## Problem: oxygen setpoint for a PBr₃ bubbler

A furnace tube receives phosphorus from a liquid PBr₃ bubbler. Nitrogen passes through the liquid, leaves saturated with PBr₃ vapour, and is mixed with oxygen before the hot zone. There the source is to be converted completely to P₂O₅, with its bromine leaving as Br₂.

**Data**

| Quantity | Symbol | Value |
|---|---|---|
| Nitrogen flow into the bubbler | $Q_c$ | 200 sccm |
| Total pressure above the liquid | $P$ | 760 torr |
| Nominal bubbler temperature | $T_0$ | 298 K |
| PBr₃ vapour pressure at $T_0$, assumed | $p_0$ | 3 torr |
| Molar enthalpy of vaporisation, assumed | $\Delta H$ | 45 kJ/mol |
| Oxygen setpoint | $Q_{\mathrm{set}}$ | 1.5 sccm |
| Bubbler temperature after a control fault | $T_1$ | 308 K |
| Duration of source flow | $t$ | 1200 s |

The two assumed parameters define a model source, so the flows and temperatures calculated from them belong to this model.

**Conventions and premises**

- One sccm is the amount of ideal gas that fills 1 cm³ at 273.15 K and 1 atm, delivered per minute. It is therefore a molar flow: 1 sccm = 7.44 × 10⁻⁷ mol/s. A flow of PBr₃ in sccm counts molecules in the same way.
- The gas mixture is ideal, the flow is steady, and the nitrogen contains no oxygen and does not dissolve or react.
- All vapour that leaves the bubbler reaches the hot zone.
- Oxygen is consumed by the source alone, unless stated otherwise.

**Find**

(a) the number of O₂ molecules needed per source molecule, first for a general source and then for PBr₃;

(b) the minimum oxygen flow at $T_0$, and the amounts of O₂ consumed and P₂O₅ formed during the time $t$;

(c) whether the setpoint suffices at $T_1$, and if not, the largest fraction of the source that it can convert;

(d) the highest bubbler temperature that the setpoint can serve, and the relative rise of the oxygen demand per kelvin at $T_0$.

## Solution

### (a) Oxygen per source molecule

Let a source molecule contain $m$ dopant atoms D, $h$ hydrogen atoms, $o$ oxygen atoms and $x$ halogen atoms X. The dopant has valence $v$ in its oxide. Since oxygen has valence 2, the oxide contains $v/2$ oxygen atoms per dopant atom and has the formula D₂O$_v$. With hydrogen leaving as H₂O and halogen as X₂, the reaction is

$$
\mathrm{D}_m\mathrm{H}_h\mathrm{O}_o\mathrm{X}_x+\nu\,\mathrm{O_2}
\longrightarrow
\frac{m}{2}\,\mathrm{D_2O}_v+\frac{h}{2}\,\mathrm{H_2O}+\frac{x}{2}\,\mathrm{X_2}.
$$

The coefficients on the right already balance D, H and X. The oxygen balance fixes the remaining one:

$$
o+2\nu=\frac{mv}{2}+\frac{h}{2}
\quad\Longrightarrow\quad
\boxed{\nu=\frac{mv}{4}+\frac{h}{4}-\frac{o}{2}}
$$

This applies when the right-hand side is not negative, so that the source needs oxygen rather than releasing it.

The halogen number $x$ has dropped out because X₂ carries away no oxygen. Each hydrogen atom, by contrast, takes half an oxygen atom into water, and each oxygen atom already in the source saves half an O₂ molecule.

For PBr₃, $m=1$, $v=5$ and $h=o=0$, which gives $\nu=5/4$. In whole numbers the reaction is

$$
4\,\mathrm{PBr_3}+5\,\mathrm{O_2}\longrightarrow 2\,\mathrm{P_2O_5}+6\,\mathrm{Br_2}.
$$

**Check by electron counting.** Phosphorus goes from oxidation state +3 to +5 and releases two electrons. Three bromine atoms go from −1 to 0 and release three. Each O₂ molecule takes up four electrons as its two atoms go from 0 to −2. The demand is again $(2+3)/4=5/4$.

The same formula gives the coefficients for other sources under the same product convention:

| Source | Oxide | $m$ | $v$ | $h$ | $o$ | $\nu$ |
|---|---|---|---|---|---|---|
| PBr₃ | P₂O₅ | 1 | 5 | 0 | 0 | 5/4 |
| POCl₃ | P₂O₅ | 1 | 5 | 0 | 1 | 3/4 |
| BBr₃ | B₂O₃ | 1 | 3 | 0 | 0 | 3/4 |
| PH₃ | P₂O₅ | 1 | 5 | 3 | 0 | 2 |
| B₂H₆ | B₂O₃ | 2 | 3 | 6 | 0 | 3 |

At equal phosphorus flow, PBr₃ therefore needs 5/3 of the oxygen that POCl₃ needs. An oxygen setpoint that just suffices for POCl₃ is too low for the same flow of PBr₃.

### (b) Minimum flow at the nominal temperature

**Source flow.** The gas leaving the bubbler consists of the nitrogen flow $Q_c$ and the PBr₃ flow $Q_s$. In an ideal mixture the mole fraction of the vapour equals its partial pressure divided by the total pressure. At saturation the partial pressure is the vapour pressure $p$:

$$
\frac{Q_s}{Q_s+Q_c}=\frac{p}{P}
\quad\Longrightarrow\quad
Q_s=Q_c\,\frac{p}{P-p},\qquad p<P.
$$

The denominator is $P-p$ because $Q_c$ is the nitrogen flow alone, whose partial pressure at the outlet is $P-p$.

With $p=p_0$:

$Q_s$ = (200 sccm) × (3 torr) / (760 torr − 3 torr) = 0.793 sccm.

**Oxygen flow.** Complete conversion consumes $\nu Q_s$ of O₂. Any oxygen beyond this leaves unreacted, and that outgoing flow cannot be negative. Hence

$$
Q_{\mathrm{O_2}}\ge Q_{\min}=\nu Q_s=\nu Q_c\,\frac{p}{P-p}.
$$

For PBr₃:

$Q_{\min}$ = (5/4) × (0.793 sccm) = **0.991 sccm**.

The setpoint of 1.5 sccm exceeds this minimum and leaves 0.509 sccm of oxygen. If the wafers also consume oxygen at a rate $Q_w$, the balance becomes $Q_{\mathrm{O_2}}\ge\nu Q_s+Q_w$. The remainder is thus the largest wafer consumption compatible with complete conversion.

At fixed $P$, nitrogen added downstream of the bubbler changes neither $Q_s$ nor $\nu$. It dilutes the mixture but leaves the minimum oxygen flow unchanged.

**Amounts during the run.** In molar units the source flow is 5.89 × 10⁻⁷ mol/s. Over 1200 s this delivers

$n_s=Q_s t$ = 7.07 × 10⁻⁴ mol of PBr₃.

The reaction consumes

$n_{\mathrm{O_2}}=\nu n_s$ = 8.84 × 10⁻⁴ mol of O₂

and forms

$n_{\mathrm{P_2O_5}}=n_s/2$ = 3.54 × 10⁻⁴ mol of P₂O₅.

Here one mole of P₂O₅ means one mole of the formula unit as written. The oxygen atoms balance: $2n_{\mathrm{O_2}}=5n_{\mathrm{P_2O_5}}$.

### (c) The setpoint after the control fault

**Vapour pressure.** The Clausius–Clapeyron equation, for an ideal vapour and with the liquid's molar volume neglected against that of the vapour, reads

$$
\frac{d\ln p}{dT}=\frac{\Delta H}{RT^2}.
$$

For constant $\Delta H$, integration from $T_0$ to $T$ gives

$$
p(T)=p_0\exp\!\left[\frac{\Delta H}{R}\left(\frac{1}{T_0}-\frac{1}{T}\right)\right].
$$

At $T_1$ = 308 K the dimensionless exponent is 0.590. The vapour pressure is then

$p_1$ = (3 torr) × exp(0.590) = 5.41 torr.

**Oxygen demand.** The source flow becomes

$Q_{s,1}$ = (200 sccm) × (5.41 torr) / (760 torr − 5.41 torr) = 1.43 sccm,

and the minimum oxygen flow becomes

$Q_{\min,1}$ = (5/4) × (1.43 sccm) = **1.79 sccm**.

This is more than the setpoint of 1.5 sccm, so complete conversion is impossible at $T_1$.

**Largest converted fraction.** Take each source molecule as either fully converted by the reaction in part (a) or left unreacted. If a fraction $f$ is converted, the oxygen consumption is $f\nu Q_{s,1}$, which cannot exceed the supply:

$$
f\le\frac{Q_{\mathrm{set}}}{\nu Q_{s,1}}.
$$

Numerically, $f$ ≤ (1.5 sccm) / (1.79 sccm) = **0.837**.

At least 0.234 sccm of PBr₃ then passes through unconverted. At this bubbler temperature and with $Q_c$ and $P$ unchanged, restoring complete conversion requires at least 0.292 sccm more oxygen.

### (d) Temperature limit and sensitivity

**Highest temperature.** At the limit the setpoint equals the minimum flow. With $p_{\max}$ for the vapour pressure at that point,

$$
Q_{\mathrm{set}}=\nu Q_c\,\frac{p_{\max}}{P-p_{\max}}
\quad\Longrightarrow\quad
p_{\max}=P\,\frac{Q_{\mathrm{set}}}{Q_{\mathrm{set}}+\nu Q_c}.
$$

The flow units cancel, and the result is

$p_{\max}$ = (760 torr) × (1.5 sccm) / (1.5 sccm + (5/4) × 200 sccm) = 4.53 torr.

Solving the vapour-pressure equation for temperature gives

$$
T_{\max}=\left[\frac{1}{T_0}-\frac{R}{\Delta H}\ln\frac{p_{\max}}{p_0}\right]^{-1}.
$$

The model's limit is $T_{\max}$ = **304.9 K**, which is 6.93 K above the nominal temperature. For $\Delta H>0$, $p$ rises with temperature, and $Q_{\min}$ rises with $p$. The setpoint therefore suffices below $T_{\max}$ and fails above it as long as $p<P$.

The bubbler temperature $T$ is varied in the plot of the minimum oxygen flow $Q_{\min}$, with $Q_c$ held at 200 sccm and $P$ at 760 torr. The curve steepens as it rises and crosses the setpoint of 1.5 sccm at $T_{\max}$ = 304.9 K.

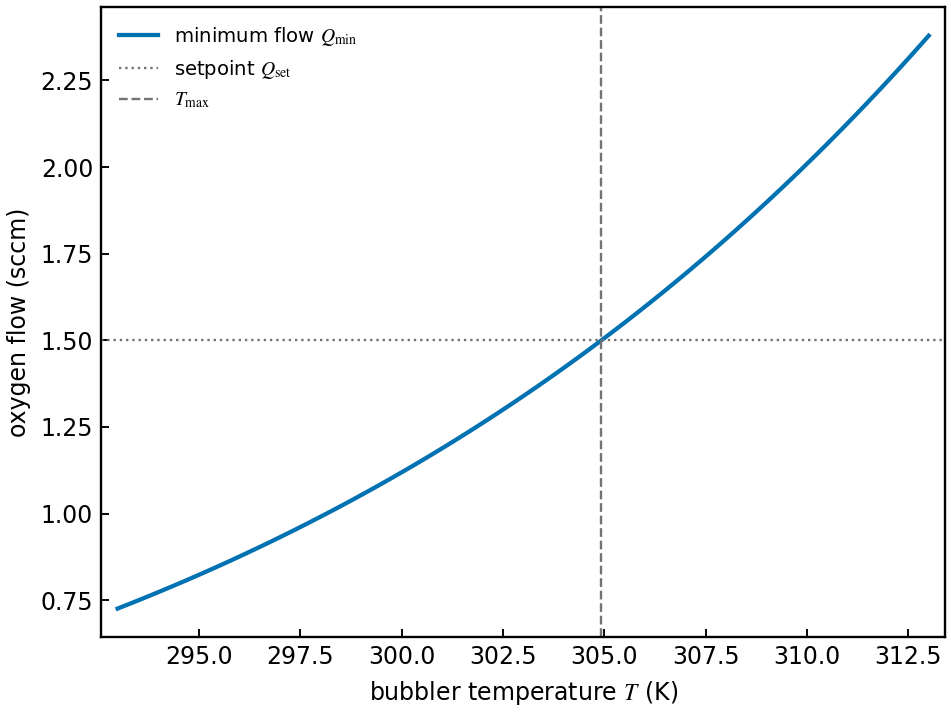

**Rise per kelvin.** At fixed $Q_c$ and $P$, the logarithm of the minimum flow is $\ln p-\ln(P-p)$ plus a constant. Its temperature derivative is

$$
\frac{1}{Q_{\min}}\frac{dQ_{\min}}{dT}
=\left(\frac{1}{p}+\frac{1}{P-p}\right)\frac{dp}{dT}
=\frac{P}{P-p}\,\frac{\Delta H}{RT^2}.
$$

At $T_0$ this equals 0.0612 K⁻¹, or **6.12 % per kelvin**. A tolerance on the bubbler temperature thus translates directly into an oxygen margin.

## Results

| Quantity | At 298 K | At 308 K |
|---|---|---|
| PBr₃ vapour pressure | 3 torr | 5.41 torr |
| PBr₃ flow | 0.793 sccm | 1.43 sccm |
| Minimum O₂ flow | 0.991 sccm | 1.79 sccm |
| Setpoint of 1.5 sccm | sufficient | insufficient |

To choose a setpoint for a stated temperature range, evaluate $\nu Q_c\,p/(P-p)$ at the highest bubbler temperature in that range, then add any oxygen consumed by the wafers.